\section{Equal oxide thickness in the test for $1/E$ curvature}

Three groups of $N$ capacitors are stressed to breakdown at the fields $E_-=E_0-d$, $E_0$ and $E_+=E_0+d$, with $0<d<E_0$. The curvature of the logarithmic lifetime distinguishes the $1/E$ model from the $E$ model, and the scatter of the lifetimes sets the sample size. The first estimate of $N$ below assumes that all capacitors in a group see the same field. At a fixed gate voltage this requires equal oxide thickness. The assumption is then dropped.

\subsection*{The estimate with equal thickness}

Let the lifetimes at field $E$ be independent and Weibull distributed, with survival probability $\exp[-(t/\eta)^\beta]$, a known shape $\beta$ common to all fields, and every failure observed. The variable $(t/\eta)^\beta$ is then a unit exponential. With $W$ its logarithm,
\begin{equation}
\ln t=\ln\eta(E)+\frac{W}{\beta},\qquad \langle W\rangle=-\gamma_{\mathrm E},\qquad \operatorname{var}W=\frac{\pi^2}{6},
\label{eq:weib}
\end{equation}
where $\gamma_{\mathrm E}$ is Euler's constant. Times are measured in a fixed unit. The two models are
\begin{equation}
\ln\eta=A+\frac{G}{E}\quad(1/E\ \text{model}),\qquad
\ln\eta=B-\kappa E\quad(E\ \text{model}),
\label{eq:models}
\end{equation}
with constants $A$, $B$, $G>0$ and $\kappa>0$.

Let $m_-$, $m_0$ and $m_+$ be the group means of $\ln t$, and form $D=m_--2m_0+m_+$. The additive constants $A$ and $B$ and the term $-\gamma_{\mathrm E}/\beta$ cancel. The $E$ model gives $\langle D\rangle=0$, and the $1/E$ model gives
\begin{equation}
\langle D\rangle=C=G\left(\frac1{E_-}-\frac2{E_0}+\frac1{E_+}\right)=\frac{2Gd^2}{E_0(E_0^2-d^2)} .
\label{eq:C}
\end{equation}
Each mean has variance $\pi^2/(6\beta^2N)$. The weights $1,-2,1$ have squares that add to 6, so $\operatorname{var}D=\pi^2/(\beta^2N)$. Requiring $C$ to be at least $z$ standard errors gives
\begin{equation}
N\ge N_0=\left(\frac{\pi z}{\beta C}\right)^2 .
\label{eq:N0}
\end{equation}

\subsection*{Where the assumption enters}

The tester sets a voltage, not a field. For a nominal thickness $x_0$ it applies $V_k=E_kx_0$, where $k$ labels the group. Let a capacitor have thickness $x=x_0(1+u)$, with $\langle u\rangle=0$ and $\operatorname{var}u=s^2$. Take $u$ to be bounded with $1+u>0$, independent of $W$ and between capacitors, and distributed alike in the three groups. Let the whole voltage drop uniformly across the oxide, and let thickness affect the lifetime through the field alone. The actual field is $E_k/(1+u)$.

Equation~\eqref{eq:N0} used $\operatorname{var}(\ln t)=\pi^2/(6\beta^2)$, which holds at fixed field. With unequal thickness, the $1/E$ model gives instead
\begin{equation}
\ln t=A+\frac{G}{E_k}(1+u)+\frac{W}{\beta}.
\label{eq:lnt}
\end{equation}
Two things could change: the mean of $D$ and its variance.

The mean does not change. Equation~\eqref{eq:lnt} is linear in $u$, so its average contains $G/E_k$ as before. In the $E$ model the average field term is $-\kappa E_k\langle1/(1+u)\rangle$. Its slope is altered, but it remains linear in $E_k$, and its second difference is zero. The separation $C$ between the models therefore survives the thickness spread.

\subsection*{The correction to the sample size}

The variance does change. Since $u$ and $W$ are independent, a single capacitor in group $k$ has
\begin{equation}
\operatorname{var}(\ln t)=\frac{\pi^2}{6\beta^2}+\frac{G^2s^2}{E_k^2}.
\label{eq:var}
\end{equation}
With the squared weights $1,4,1$,
\begin{equation}
N\operatorname{var}D=\frac{\pi^2}{\beta^2}+G^2s^2\left(\frac1{E_-^2}+\frac4{E_0^2}+\frac1{E_+^2}\right).
\label{eq:varD}
\end{equation}
The condition $C^2\ge z^2\operatorname{var}D$ now reads $N\ge N_0+\Delta N$. Write $\delta=d/E_0$, so that $C=2G\delta^2/[E_0(1-\delta^2)]$. Then
\begin{align}
\Delta N&=z^2s^2\,\frac{(1-\delta^2)^2}{4\delta^4}
\left[4+\frac{2(1+\delta^2)}{(1-\delta^2)^2}\right]\nonumber\\
&=\frac{z^2s^2}{2\delta^4}\left(3-3\delta^2+2\delta^4\right).
\label{eq:dN}
\end{align}
Both $G$ and $\beta$ have dropped out. A larger $G$ raises the curvature and the thickness scatter by the same factor. A larger $\beta$ lowers $N_0$ but leaves $\Delta N$ untouched, so even at $\beta\to\infty$ the requirement $N\ge\Delta N$ remains.

The relative correction is
\begin{equation}
\frac{\Delta N}{N_0}=\left(\frac{\beta Gs}{\pi E_0}\right)^2
\left[4+\frac{2(1+\delta^2)}{(1-\delta^2)^2}\right],
\label{eq:rho}
\end{equation}
whose bracket tends to 6 as $\delta\to0$. In that limit the ratio no longer depends on the field step.

The standard error in \eqref{eq:varD} was computed in the $1/E$ model. The $E$ model with the same slope at $E_0$ has $\kappa=G/E_0^2$. For a thickness distribution of fixed form scaled by $s$, $\operatorname{var}[1/(1+u)]=s^2$ to second order in $s$. The same steps then give
\begin{equation}
\Delta N_E=\frac{z^2s^2}{2\delta^4}(3+\delta^2)(1-\delta^2)^2 .
\label{eq:dNE}
\end{equation}
Equations~\eqref{eq:dN} and \eqref{eq:dNE} share the leading term $3z^2s^2/(2\delta^4)$.

\subsection*{Size for a 50 nm gate oxide on SiC}

Consider a model gate oxide on SiC with $x_0=50$ nm, $E_0=0.9$ V/nm (1 V/nm is 10 MV/cm) and $\beta=6$ at fixed thickness. The nominal central voltage is 45 V. Let the field step be $d=0.05$ V/nm and require $z=3$. The acceleration constant $G=30$ V/nm and the standard deviation of thickness, $sx_0=0.2$ nm, are assumed parameters. The results below belong to this model.

Equation~\eqref{eq:C} gives $C=0.206$, and the sample sizes follow:
\begin{center}
\begin{tabular}{lcc}
\hline
Thickness & Bound on $N$ & Capacitors per field\\
\hline
Equal & 57.9 & 58\\
Spread, error from $1/E$ model & 80.5 & 81\\
Spread, error from $E$ model & 80.5 & 81\\
\hline
\end{tabular}
\end{center}
A relative thickness spread of 0.40\% thus raises the bound by $\Delta N=22.6$, or 39\% of $N_0$. The field error is small, but \eqref{eq:lnt} multiplies it by $G/E_0=33.3$ before it reaches $\ln t$.

The bound on $N$, with the error from the $1/E$ model, is plotted against the shape $\beta$ at fixed thickness, for $x_0=50$ nm, $sx_0=0.2$ nm, $E_0=0.9$ V/nm, $d=0.05$ V/nm, $G=30$ V/nm and $z=3$. With equal thickness the bound keeps falling as $\beta$ grows, whereas with the thickness spread it levels off towards $\Delta N=22.6$.

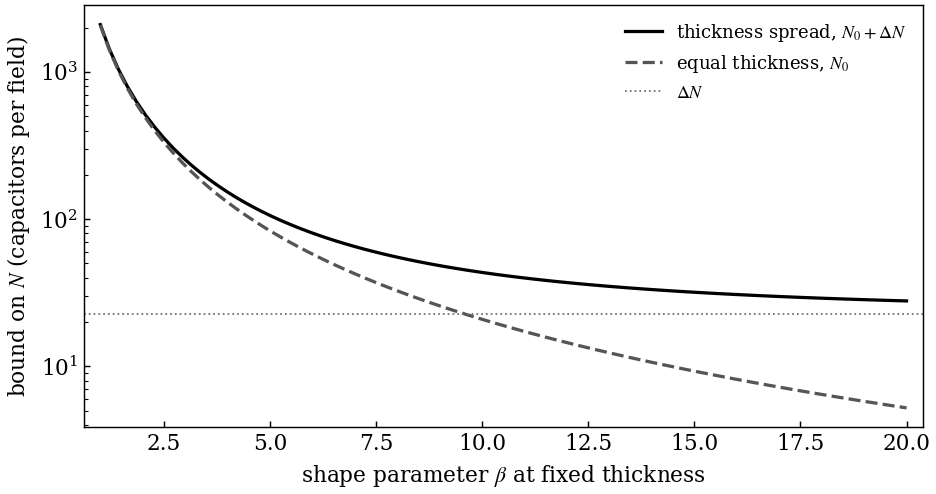

Setting $\Delta N=N_0$ gives the spread at which the required sample doubles:
\begin{equation}
s_*=\frac{\pi E_0(1-\delta^2)}{\beta G\sqrt{2(3-3\delta^2+2\delta^4)}} .
\label{eq:sstar}
\end{equation}
For the model oxide this is $s_*x_0=0.320$ nm.

\subsection*{Which shape parameter is known?}

The correction must be added when $\beta$ describes capacitors of equal thickness. Suppose instead that a shape $\beta_{\mathrm{eff}}$ is obtained by equating $\pi^2/(6\beta_{\mathrm{eff}}^2)$ to the total variance of $\ln t$ at $E_0$. Equation~\eqref{eq:var} then gives
\begin{equation}
\frac1{\beta_{\mathrm{eff}}^2}=\frac1{\beta^2}+\frac{6G^2s^2}{\pi^2E_0^2},
\label{eq:beff}
\end{equation}
which is $\beta_{\mathrm{eff}}=5.09$ for the model oxide. Inserting this value in \eqref{eq:N0} in place of $\beta$ already includes the thickness term, with the bracket of \eqref{eq:rho} replaced by its limit 6. Adding $\Delta N$ again would count the same scatter twice.